**Subject: Polarizability of hydrogen from its diamagnetic shift**

Hi,

You asked whether the measured diamagnetic shift of ground-state hydrogen could replace a Stark measurement, given that you need the polarizability to 5%. No: by itself the magnetic shift gives a firm lower limit, and that limit is too low for your tolerance. You can check this with a ruler.

The plot shows sums over all dipole transitions from 1s, each oscillator strength $f_n$ weighted by its excitation energy $\omega_n$ to the power $k$. It's the exact nonrelativistic atom with a fixed nucleus, in atomic units.

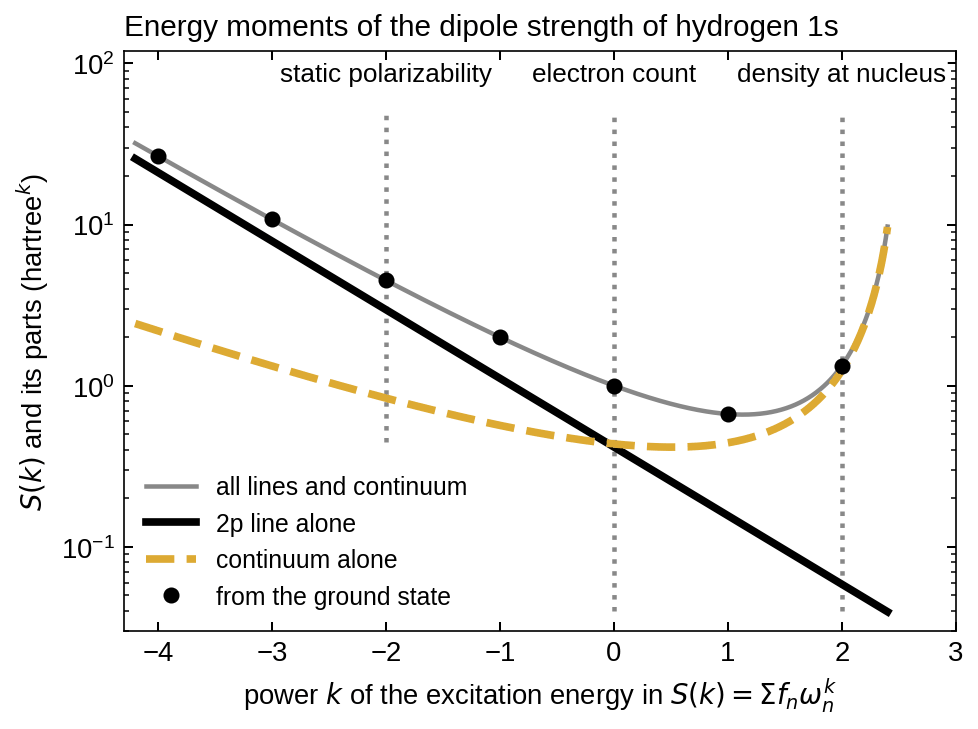

Your two experiments are neighbours on the horizontal axis. The Stark shift, $-\tfrac12\alpha F^2$ in an electric field $F$, gives the polarizability $\alpha = S(-2)$. The diamagnetic shift, $B^2\langle r^2\rangle/12$ in a magnetic field $B$, measures the size of the atom, and since $S(-1)=\tfrac23\langle r^2\rangle$, it gives the dot at $k=-1$. The dot at $k=0$ comes free, because it counts the one electron.

Now lay the ruler through the dots at $k=0$ and $k=-1$ and extend it left to the dotted line marked "static polarizability". The step from 1 to 2 repeats, so the ruler arrives at

$$\alpha_{\min} = \frac{S(-1)^2}{S(0)} = 4\ \text{bohr}^3 .$$

The dot on that line sits higher. Read it off and you'll find the ruler about a tenth short.

The shortfall has a definite sign. On this logarithmic scale a single transition is a straight line, like the black one for 2p. A sum of such lines with different slopes must curve upwards, so extending a chord always lands too low. The ruler is the atom you'd get if all its strength sat at 0.5 hartree. The real strength is spread out, and the part at lower energy gives way more easily to a static field.

If you also know the energy of the 2p line, 3/8 hartree, you get a ceiling. No transition from 1s lies lower, so no step to the left can be steeper than the black line. Slide the ruler parallel to that line until it passes through the dot at $k=-1$, and it reaches

$$\alpha_{\max} = 2\times\tfrac83 \approx 5.3\ \text{bohr}^3 .$$

Size and first line together therefore confine the polarizability to a window whose top is a third above its bottom, which is still too wide for you.

Switching to He⁺ won't help. In the same model both $\alpha$ and the ruler's estimate fall as the fourth power of the nuclear charge, so the percentage error stays the same.

So please keep the Stark measurement in the plan, and use the magnetic result as a check: a polarizability below the ruler would mean that something is wrong with one of the two calibrations.

Best wishes